A boron layer buried in silicon is sputtered away by ions that keep the material completely mixed down to a fixed depth $w$ below the receding surface. The curves come from an analytic model in which boron is dilute and is sputtered as readily as silicon, an idealisation for real boron. Every layer holds the same dose, whatever its thickness $d$. How much of that dose has already left the solid when the recorded concentration peaks?

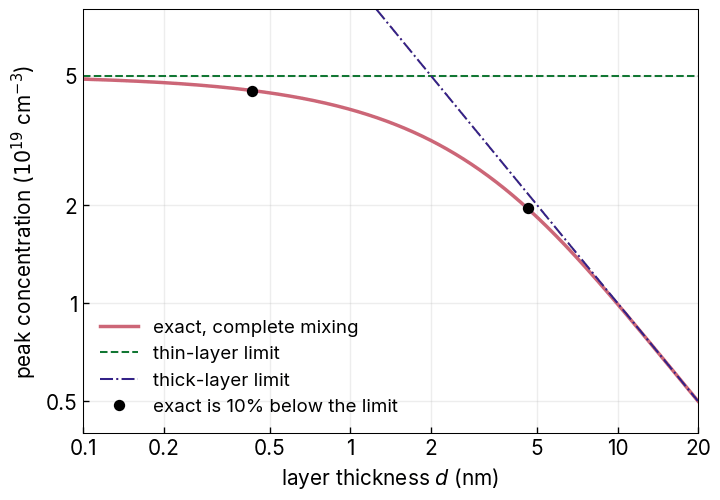

1. **The salmon curve flattens on the left.** A very thin layer enters the mixed zone almost at once, so its whole dose is spread over $w$. Its original thickness hardly matters.

2. **On the right, the curve joins a line along which doubling $d$ halves the concentration.** This dash-dotted line is dose divided by $d$, the layer's concentration before sputtering. A thick layer fills the zone with its own material, and the peak approaches the true value.

3. **The two limits cross where $d=w$.** There, dose$/d$ equals dose$/w$, so the horizontal axis gives the mixing depth directly.

4. **The left black dot lies much farther from the crossing than the right one.** Both mark a 10% shortfall. For thin layers the shortfall grows in proportion to $d/w$; for thick ones it dies away as $e^{-d/w}$, so the thick-layer limit takes hold sooner on this logarithmic axis.

5. **The height of the salmon curve relative to the green line gives the missing quantity.** The peak comes when the layer's far edge enters the zone. All the boron still in the solid is then inside the zone, and the green line shows the concentration if none had been lost. At the right dot the ratio is about $2/5=0.4$, so some 60% of the boron has gone, although the peak is only 10% below the true concentration. Fresh layer material has kept replacing what was sputtered.

6. **The same ratio can be read directly below the crossing.** Subtracted from 1, it gives the loss for a layer as thick as the mixed zone; a careful reading should come close to $1/e$.